\section*{Hydrogen abstraction versus recombination after a radical pulse}

\subsection*{Premises and conventions}

A short electron pulse releases methyl radicals in a model methyltin oxide film. Let $R(t)$ be their number per unit volume at time $t$ after the pulse, and let $R_0=R(0)>0$. Two reactions consume them. In the first, a radical takes a hydrogen atom from a methyl group bound to tin and becomes methane:
\begin{equation}
\mathrm{CH_3^{\bullet}} + \mathrm{CH_3{-}Sn} \;\longrightarrow\; \mathrm{CH_4} + \mathrm{{}^{\bullet}CH_2{-}Sn}.
\label{eq:abs}
\end{equation}
In the second, two radicals combine to form ethane:
\begin{equation}
\mathrm{CH_3^{\bullet}} + \mathrm{CH_3^{\bullet}} \;\longrightarrow\; \mathrm{C_2H_6}.
\label{eq:rec}
\end{equation}

The derivation rests on four premises.
\begin{enumerate}
\item The radicals are distributed uniformly, and mass-action kinetics holds with rate coefficients that do not depend on time.
\item The pulse is instantaneous: all $R_0$ radicals are present at $t=0$, and none are produced later.
\item The density of hydrogen donors is constant, so abstraction is of first order in $R$ with coefficient $k_1>0$.
\item Reactions (\ref{eq:abs}) and (\ref{eq:rec}) are the sole loss channels. Methyl radicals neither leave the film nor react with the radical sites left on tin or on the $\mathrm{CH_2}$ groups.
\end{enumerate}

The coefficient $k_2>0$ counts recombination \emph{events}: $k_2R^2$ ethane molecules form per unit volume and time. Each event removes two radicals, which gives
\begin{equation}
\frac{dR}{dt} = -k_1R-2k_2R^2 .
\label{eq:rate}
\end{equation}
If a coefficient $k_t$ is instead defined by a radical loss rate $k_tR^2$, then $k_t=2k_2$, and $2k_2$ is to be replaced by $k_t$ throughout.

The quantity sought is the fraction $F$ of the initial radicals that end as methane. Since abstraction consumes $k_1R$ radicals per unit volume and time,
\begin{equation}
F=\frac{1}{R_0}\int_0^\infty k_1R(t)\,dt .
\label{eq:def}
\end{equation}

\subsection*{Decay of the radical density}

Introduce the dimensionless variables
\begin{equation}
r=\frac{R}{R_0},\qquad \tau=k_1t,\qquad x=\frac{2k_2R_0}{k_1}.
\label{eq:scaled}
\end{equation}
The parameter $x$ is the ratio of the two radical loss rates at $t=0$, namely $2k_2R_0^2$ divided by $k_1R_0$. Dividing Eq.~(\ref{eq:rate}) by $k_1R_0$ gives
\begin{equation}
\frac{dr}{d\tau}=-r-x r^2,\qquad r(0)=1 .
\label{eq:scaledrate}
\end{equation}
As long as $r>0$, the reciprocal $u=1/r$ is defined and satisfies
\begin{equation}
\frac{du}{d\tau}=-\frac{1}{r^2}\frac{dr}{d\tau}=u+x,\qquad u(0)=1 .
\end{equation}
This equation is linear. Because $d(u+x)/d\tau=u+x$, its solution is $u+x=(1+x)e^{\tau}$. Taking the reciprocal of $u$ and multiplying numerator and denominator by $e^{-\tau}$ yields
\begin{equation}
r(\tau)=\frac{1}{(1+x)e^{\tau}-x}
=\frac{e^{-\tau}}{1+x\left(1-e^{-\tau}\right)} .
\label{eq:solution}
\end{equation}
The denominator on the right is at least 1 for $\tau\ge 0$. Hence $r$ stays positive, which justifies the use of $1/r$, and $r\le e^{-\tau}$, so $r\to0$ as $\tau\to\infty$. Equation~(\ref{eq:scaledrate}) then shows that $r$ decreases strictly from 1 to 0.

Setting $r=1/2$ in Eq.~(\ref{eq:solution}) gives $(1+x)e^{\tau}=2+x$. The time at which half of the radicals have reacted is therefore
\begin{equation}
t_{1/2}=\frac{1}{k_1}\ln\frac{2+x}{1+x}.
\label{eq:half}
\end{equation}

\subsection*{The abstraction fraction}

In scaled variables Eq.~(\ref{eq:def}) reads $F=\int_0^\infty r\,d\tau$. Since $r(\tau)$ is strictly decreasing, $r$ can replace $\tau$ as the variable of integration. Equation~(\ref{eq:scaledrate}) supplies $d\tau=-dr/[r(1+xr)]$, and the limits become 1 and 0. The minus sign reverses the limits, and the factor $r$ cancels:
\begin{equation}
F=\int_0^1\frac{dr}{1+xr}.
\label{eq:average}
\end{equation}
The antiderivative of the integrand is $\ln(1+xr)/x$, so
\begin{equation}
F(x)=\frac{\ln(1+x)}{x},\qquad x=\frac{2k_2R_0}{k_1}.
\label{eq:result}
\end{equation}

The integrand of Eq.~(\ref{eq:average}) has a direct meaning. At scaled density $r$, abstraction accounts for the share
\begin{equation}
\frac{k_1R}{k_1R+2k_2R^2}=\frac{1}{1+xr}
\end{equation}
of the current radical loss. Equal steps in $r$ correspond to equal numbers of radicals lost, so $F$ is the average of this share over all radicals. The share rises from $1/(1+x)$ at the start to 1 at the end of the decay, and therefore $1/(1+x)<F<1$.

The recombined fraction follows from the same change of variable:
\begin{equation}
\frac{1}{R_0}\int_0^\infty 2k_2R^2\,dt
=\int_0^1\frac{xr}{1+xr}\,dr
=1-\frac{\ln(1+x)}{x}.
\label{eq:recfraction}
\end{equation}
The two fractions add to 1, as premise 4 requires. With one radical per methane and two per ethane, the total numbers of product molecules formed per unit volume are
\begin{equation}
[\mathrm{CH_4}]=R_0F(x),\qquad
[\mathrm{C_2H_6}]=\frac{R_0}{2}\left[1-F(x)\right].
\label{eq:products}
\end{equation}

The solution in time also gives the fraction abstracted up to time $t$. With $s=e^{-\tau'}$ and $d\tau'=-ds/s$,
\begin{equation}
\int_0^{\tau}r\,d\tau'
=\int_{e^{-\tau}}^{1}\frac{ds}{1+x-xs}
=\frac{1}{x}\ln\left[1+x\left(1-e^{-\tau}\right)\right].
\label{eq:partial}
\end{equation}
As $\tau\to\infty$ this tends to Eq.~(\ref{eq:result}), which confirms the result by a second route.

\subsection*{Dependence on the pulse strength}

Differentiating Eq.~(\ref{eq:average}) under the integral gives
\begin{equation}
\frac{dF}{dx}=-\int_0^1\frac{r}{(1+xr)^2}\,dr<0 .
\end{equation}
A stronger pulse, which raises $R_0$ and hence $x$, thus lowers the fraction that ends as methane. For small $x$ the series of the logarithm gives
\begin{equation}
F(x)=1-\frac{x}{2}+\frac{x^2}{3}+O(x^3),
\end{equation}
so $F\to1$ as $x\to0$. As $x\to\infty$, $F\to0$. Between these limits $F$ passes through $1/2$ once, at the root of $\ln(1+x)=x/2$, which is $x=$ 2.513. At this value as many radicals abstract as recombine, and by Eq.~(\ref{eq:products}) there are two methane molecules for each ethane molecule.

The curves of the abstracted fraction $F$ and the recombined fraction $1-F$ cross once, at $x=$ 2.513, where the vertical line stands. Both are plotted against $x$ on a logarithmic axis, and no other parameter enters. The changeover is gradual: at $x=10$, abstraction still takes a fraction 0.24 of the radicals.

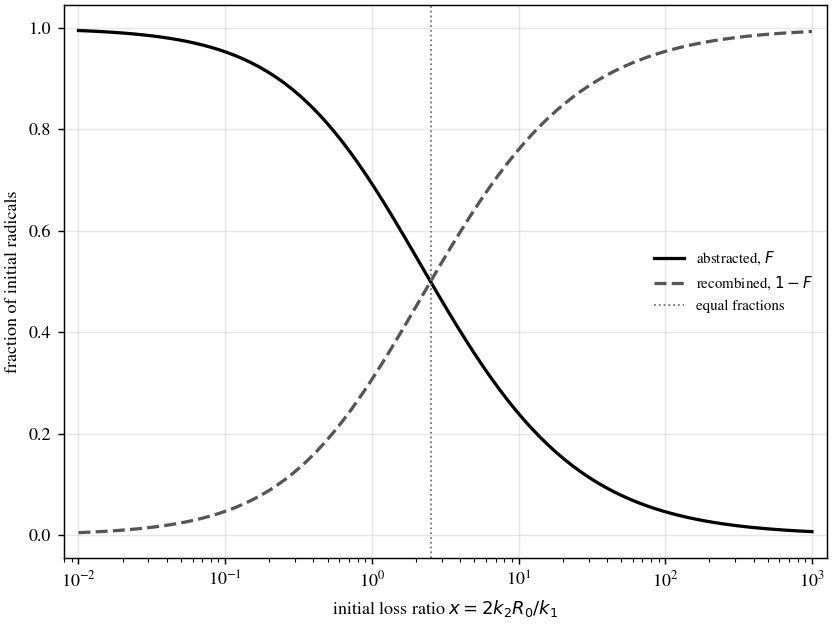

Although the fraction falls, the density of methane formed grows with $R_0$. Written as a function of the initial density it is
\begin{equation}
g(R_0)=R_0F=\frac{k_1}{2k_2}\ln\left(1+\frac{2k_2R_0}{k_1}\right),
\qquad
g'(R_0)=\frac{1}{1+2k_2R_0/k_1}.
\label{eq:g}
\end{equation}
The derivative is positive, at most 1, and decreasing, so $g$ is concave. This has a consequence for a film whose initial radical density varies from place to place. If each region is uniform within itself and exchanges no radicals with the others, Eq.~(\ref{eq:g}) applies region by region, and Jensen's inequality for concave functions gives
\begin{equation}
\left\langle g(R_0)\right\rangle\le g\left(\langle R_0\rangle\right),
\end{equation}
where the brackets denote the volume average. At a fixed total number of radicals, clustering therefore cannot increase the methane yield, and it lowers the yield whenever the initial density differs between regions.

\subsection*{Bounds for a finite pulse and for donor depletion}

Premises 2 and 3 can each be relaxed, with a bound on the resulting change in $F$.

\emph{Finite pulse.} Let the pulse last a time $t_p$ and produce $R_0$ radicals per unit volume in total. During the pulse $R\le R_0$, so the density lost by its end is at most
\begin{equation}
\left(k_1R_0+2k_2R_0^2\right)t_p=\varepsilon R_0,
\qquad \varepsilon=k_1t_p(1+x).
\label{eq:eps}
\end{equation}
Take $\varepsilon<1$ and let $R_1\ge(1-\varepsilon)R_0$ be the density at the end of the pulse. The total density of methane formed is $g(R_1)$ plus the amount formed during the pulse, which lies between 0 and $\varepsilon R_0$. Since $0<g'\le1$, $g(R_1)$ lies between $g(R_0)-\varepsilon R_0$ and $g(R_0)$. The abstraction fraction therefore differs from $F(x)$ by at most $\varepsilon$.

\emph{Donor depletion.} Let $k_1=k_an_d$, where $n_d$ is the density of donor methyl groups just after an instantaneous pulse, and let each abstraction remove one donor. At most $R_0$ abstractions occur per unit volume. For $\delta=R_0/n_d<1$, the first-order coefficient $\kappa(t)$ then stays between $(1-\delta)k_1$ and $k_1$. The density still decreases to zero, and the steps that led to Eq.~(\ref{eq:average}) give the abstraction fraction
\begin{equation}
F_d=\frac{1}{R_0}\int_0^{R_0}\frac{dR}{1+2k_2R/\kappa},
\end{equation}
with $\kappa$ taken at the moment when the density equals $R$. The integrand increases with $\kappa$, so
\begin{equation}
F\left(\frac{x}{1-\delta}\right)\le F_d\le F(x).
\label{eq:depletion}
\end{equation}

\subsection*{Numerical illustration}

Consider a model methyltin oxide film in which an electron pulse of 500 ns deposits 0.5 eV\,nm$^{-3}$. The following parameters are assumed: a yield of 0.02 methyl radicals per eV, a donor density $n_d=$ 8 nm$^{-3}$, an abstraction coefficient $k_a=$ 2 × 10⁻²⁰ cm$^3$\,s$^{-1}$, and a recombination coefficient $k_2=$ 4 × 10⁻¹⁷ cm$^3$\,s$^{-1}$ in the event convention of Eq.~(\ref{eq:rate}).

The initial radical density is the yield times the deposited energy density, $R_0=$ 1.00 × 10¹⁹ cm$^{-3}$. The first-order coefficient is $k_1=k_an_d=$ 160 s$^{-1}$. Equations~(\ref{eq:scaled}) and (\ref{eq:result}) then give $x=$ 5 and
\begin{equation}
F=\frac{\ln(1+x)}{x},
\end{equation}
with the value $F=$ 0.358. Since $x$ exceeds the value at which $F=1/2$, more radicals recombine than abstract. At the start of the decay the share of abstraction in the loss is $1/(1+x)=$ 0.167, which is smaller than $F$.

By Eq.~(\ref{eq:products}) the pulse leads to the formation of 3.58 × 10¹⁸ methane molecules and 3.21 × 10¹⁸ ethane molecules per cm$^3$ of film. Half of the radicals have reacted after $t_{1/2}=$ 0.963 ms.

The bounds apply with $\varepsilon=$ 4.80 × 10⁻⁴ and $\delta=$ 0.00125. The finite pulse alone changes $F$ by at most $\varepsilon$, and donor depletion alone lowers it by at most $F(x)-F(x/(1-\delta))=$ 2.4 × 10⁻⁴. Both bounds are below one hundredth of $F$. These values belong to the model film defined by the assumed parameters.